COHERENT SPARROW LIMIT FOR TWO IN-PHASE PINHOLES

PROBLEM

Two equal pinholes in a mask are illuminated coherently and in phase, and imaged through a circular pupil.
(a) Find the image-side separation d at which a dip first appears midway between the two images.
(b) Show that the two images are still merged at the Rayleigh distance.
(c) Evaluate both distances for two contacts in immersion lithography at a wavelength of 193 nm and a numerical aperture of 1.35.

PREMISES AND CONVENTIONS

P1. The image field is a scalar amplitude, and intensity is its squared modulus.
P2. The projection system is in focus, free of aberration, and shift-invariant. Its pupil transmits with uniform amplitude inside a circle and blocks everything outside it.
P3. Each pinhole acts as a point source. The two sources have equal amplitude and equal phase.
P4. All distances are measured in the image plane. λ is the vacuum wavelength and NA = n sin θ, where n is the index of the immersion medium and θ the largest ray angle in it. The index enters through NA.
P5. The x axis runs through the two geometric image points, which lie at x = −d/2 and x = +d/2. "Dip" means a local minimum of the intensity along this axis at x = 0. "Merged" means that the intensity falls steadily from x = 0 to each geometric image point.

Dimensionless variables:

u = 2π NA x/λ (position),
v = π NA d/λ (half the separation).

The geometric image points are then at u = −v and u = +v. Primes denote derivatives with respect to the argument. J₀, J₁, J₂ are Bessel functions of the first kind, and j is the first positive zero of J₁, j = 3.832.

STEP 1. IMAGE OF ONE PINHOLE

A point source fills the pupil uniformly. Each pupil point (p, p′) with p² + p′² ≤ NA² sends a plane wave to the image, and on the x axis this wave has the phase factor exp(2πi p x/λ). Put p = NA t. At fixed t the pupil has the chord length 2 NA √(1 − t²) in the p′ direction. Dividing the sum of all waves by the pupil area π NA² gives the amplitude at scaled distance q from the geometric image point:

h(q) = (2/π) ∫₋₁¹ √(1 − t²) exp(iqt) dt.

The sine part is odd in t and cancels, so

h(q) = (4/π) ∫₀¹ √(1 − t²) cos(qt) dt. (1)

To identify this function, expand the cosine. The required moments follow from t = sin α and the Wallis integral

W(m) = ∫₀^(π/2) sin²ᵐα dα = (π/2) (2m)!/(4ᵐ m!²), with W(m+1) = W(m) (2m+1)/(2m+2).

Hence

(4/π) ∫₀¹ t²ᵐ √(1 − t²) dt = (4/π) [W(m) − W(m+1)]
= (4/π) W(m)/(2m+2)
= (2m)!/[4ᵐ m! (m+1)!].

The cosine series converges uniformly on 0 ≤ t ≤ 1, so it may be integrated term by term:

h(q) = Σ (−1)ᵐ (q/2)²ᵐ/[m! (m+1)!] = 2J₁(q)/q, (2)

where the sum runs over m = 0, 1, 2, … and h(0) = 1.

Two properties are needed later. First, h is even. Second, |h(q)| < 1 for real q ≠ 0, because in (1) the factor |cos(qt)| is below 1 except at isolated values of t.

STEP 2. DERIVATIVES OF THE SINGLE-PINHOLE AMPLITUDE

The Bessel relations (J₁/q)′ = −J₂/q and J₂′ = J₁ − 2J₂/q give

h′(q) = −2J₂(q)/q,

h″(q) = −2J₂′/q + 2J₂/q²
= −2J₁/q + 6J₂/q²
= −(2/q²) [q J₁(q) − 3J₂(q)]. (3)

Combining these expressions with (2) gives the differential equation

h″ + 3h′/q + h = 0. (4)

Indeed, the J₂ terms 6J₂/q² and −6J₂/q² cancel, as do the J₁ terms −2J₁/q and 2J₁/q.

STEP 3. CURVATURE OF THE INTENSITY AT THE MIDPOINT

The sources are coherent and in phase, so their amplitudes add with equal sign:

U(u) = h(u − v) + h(u + v), I(u) = U(u)². (5)

Here U is real and even, which gives U′(0) = 0. Differentiating I twice,

I″(0) = 2U′(0)² + 2U(0) U″(0) = 2U(0) U″(0).

Since h and h″ are even, U(0) = 2h(v) and U″(0) = 2h″(v). Therefore

I″(0) = 8 h(v) h″(v). (6)

For 0 < v < j we have J₁(v) > 0, hence h(v) > 0. In this interval the sign of the midpoint curvature is the sign of h″(v). By (3), the curvature vanishes when

v J₁(v) = 3J₂(v). (7)

STEP 4. THE CONDITION HAS ONE ROOT UP TO j

It must be shown that h″ changes sign once in 0 < q ≤ j, from negative to positive.

(i) Sign of h′. Equation (4) multiplied by q³ reads (q³h′)′ = −q³h. Integration from 0 gives

q³h′(q) = −∫₀^q s³ h(s) ds.

The integrand is positive for 0 < s < j, so h′(q) < 0 for 0 < q ≤ j.

(ii) End values. The series (2) begins 1 − q²/8, so h″(0) = −1/4 < 0. At q = j we have h(j) = 0, and (4) gives h″(j) = −3h′(j)/j > 0. By continuity h″ has at least one zero in between. Call the first one v₀.

(iii) Slope of h″ at a zero. Differentiating (4),

h‴ = −3h″/q + (3/q² − 1) h′.

At any zero a of h″ this becomes

h‴(a) = (3/a² − 1) h′(a). (8)

Since h′(a) < 0, h‴(a) is negative for a < √3, zero for a = √3 and positive for a > √3.

(iv) Position of the first zero. Before v₀ the function h″ is negative.
– If v₀ < √3, then h‴(v₀) < 0, and h″ would be positive just before v₀. This is a contradiction.
– If v₀ = √3, then h″ and h‴ both vanish there. One more differentiation gives h⁗ = −3h‴/q + (6/q² − 1)h″ − 6h′/q³, which reduces to −6h′(v₀)/v₀³ > 0. Again h″ would be positive just before v₀, a contradiction.
Hence v₀ > √3 and h‴(v₀) > 0, so h″ passes from negative to positive at v₀.

(v) No second zero. Suppose b is the next zero, with v₀ < b ≤ j. Then h″ is positive just before b, which requires h‴(b) ≤ 0. But b > √3, so (8) gives h‴(b) > 0. This is a contradiction.

Thus h″ < 0 for 0 < q < v₀, and h″ > 0 for v₀ < q ≤ j.

STEP 5. WHEN THE DIP APPEARS

Equation (6) now gives the following cases.

– For 0 < v < v₀: I″(0) < 0, and the midpoint is a local maximum.
– For v₀ < v < j: I″(0) > 0, and the midpoint is a local minimum, which is the dip.
– For v = j: U(0) = 0 while U″(0) > 0. The intensity is zero at the midpoint and positive close to it, so the dip is still present.
– For v just above j: h(v) < 0 while h″(v) > 0 by continuity, so I″(0) < 0. The midpoint is then a local maximum again, with a zero of the amplitude on either side.

The interval of separations with a midpoint dip that begins at v₀ therefore extends to v = j, that is, to d = 1.22 λ/NA. The borderline v = v₀ is settled by the next step.

STEP 6. NO OTHER DIP EXISTS BETWEEN THE IMAGES FOR v ≤ v₀

A local maximum at the midpoint does not by itself exclude two further peaks between the geometric image points. The pupil integral excludes them.

Locate v₀ first. Let G(q) = q J₁(q) − 3J₂(q). By (3), G has the sign opposite to h″. The values are

G(2) = 0.0949 and G(5/2) = −0.0954.

The sign changes from positive to negative, and 5/2 < j. Therefore 2 < v₀ < 5/2, and in particular v₀ < π.

Inserting (1) into (5) and using cos((u − v)t) + cos((u + v)t) = 2 cos(ut) cos(vt),

U(u) = (8/π) ∫₀¹ √(1 − t²) cos(vt) cos(ut) dt,

U′(u) = −(8/π) ∫₀¹ t² √(1 − t²) cos(vt) φ(t) dt, with φ(t) = sin(ut)/t. (9)

Take 0 < u ≤ π. Then φ is positive for 0 < t < 1. It also decreases with t, because (sin s)/s decreases for 0 < s < π: its derivative is (s cos s − sin s)/s², whose numerator starts at 0 and has the negative derivative −s sin s.

Case A, 0 < v ≤ π/2. Here cos(vt) > 0 for 0 < t < 1. The integral in (9) is positive, so U′(u) < 0.

Case B, π/2 < v ≤ v₀. Here cos(vt) changes sign once, from positive to negative, at t₀ = π/(2v) < 1. For t < t₀ the cosine is positive and φ(t) > φ(t₀). For t > t₀ the cosine is negative and φ(t) < φ(t₀). On both sides cos(vt) φ(t) > cos(vt) φ(t₀), and therefore

∫₀¹ t² √(1 − t²) cos(vt) φ(t) dt > φ(t₀) ∫₀¹ t² √(1 − t²) cos(vt) dt.

Differentiating (1) twice shows that the last integral equals −(π/4) h″(v), which is zero or positive for v ≤ v₀. Also φ(t₀) > 0, because ut₀ < π. The left side is thus positive, and again U′(u) < 0.

In both cases U decreases for 0 < u ≤ π. This range includes the geometric image point u = v, since v ≤ v₀ < π. For 0 ≤ u ≤ v it follows that

U(u) ≥ U(v) = h(0) + h(2v) = 1 + h(2v) > 0,

where the last inequality uses |h(2v)| < 1. Hence I′ = 2UU′ < 0 for 0 < u ≤ v. By symmetry the intensity falls steadily from the midpoint to both geometric image points.

The images are therefore merged for every v ≤ v₀, including v = v₀ itself, and the midpoint dip first appears when v exceeds v₀.

STEP 7. THE LIMIT AND THE RAYLEIGH DISTANCE

Solving (7) numerically between 2 and 5/2 gives

v₀ = 2.300.

With v = π NA d/λ, the coherent Sparrow separation is

d_S = v₀ λ/(π NA) = 0.732 λ/NA. (10)

The Rayleigh distance d_R is the distance from the centre of a single-pinhole image to its first zero. The scaled distance there is 2π NA d_R/λ = j, so

d_R = j λ/(2π NA) = 0.610 λ/NA.

At this separation v = j/2 = 1.916, which is smaller than v₀. By Step 6 the two in-phase images are still merged at the Rayleigh distance. This answers (a) and (b).

STEP 8. NUMERICAL ILLUSTRATION: TWO CONTACTS IN IMMERSION

Treat two small contact openings as pinholes satisfying P1 to P5, with λ = 193 nm and NA = 1.35. Then

d_S = 105 nm,
d_R = 87.2 nm.

For comparison, take a third pair with separation 120 nm, for which v = 2.637. This lies between v₀ and j, so Step 5 predicts a dip.

The ratio of the midpoint intensity to the intensity at either geometric image point follows from U(0) = 2h(v) and U(v) = 1 + h(2v):

ρ = I(0)/I(v) = [2h(v)/(1 + h(2v))]².

The curvature is I″(0) = 8 h(v) h″(v), taken with respect to u and with the peak intensity of one isolated pinhole image set to 1.

Separation d_R = 87.2 nm: ρ = 1.47, I″(0) = −0.295; merged.
Separation d_S = 105 nm: ρ = 1.12, I″(0) = 0; merged, at the limit.
Separation 120 nm: ρ = 0.646, I″(0) = 0.141; central dip.

At the Rayleigh distance the midpoint is brighter than the geometric image points, and its curvature is negative. At 120 nm it is darker than they are, and its curvature is positive.

Step 8 is illustrated by the intensity along the x axis for the three separations, with λ = 193 nm and NA = 1.35 held fixed. The profile has a single central peak at d_R, a flattened top at d_S, and two peaks with a dip between them at 120 nm.

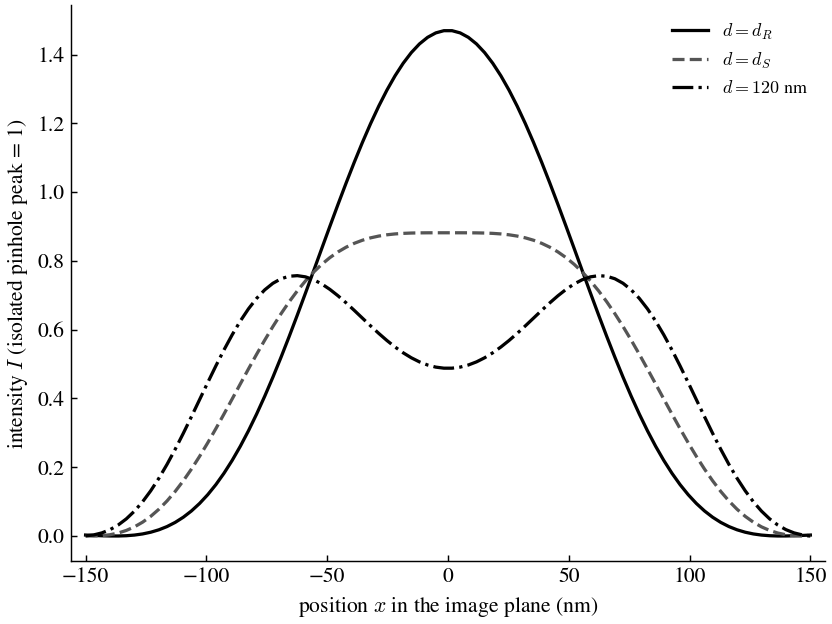

ANSWER

Under P1 to P5 the central dip first appears when the separation exceeds

d_S = v₀ λ/(π NA) = 0.732 λ/NA, where v₀ J₁(v₀) = 3J₂(v₀).

For λ = 193 nm and NA = 1.35 this is 105 nm. The Rayleigh distance, 87.2 nm, is smaller, and the two images are merged there.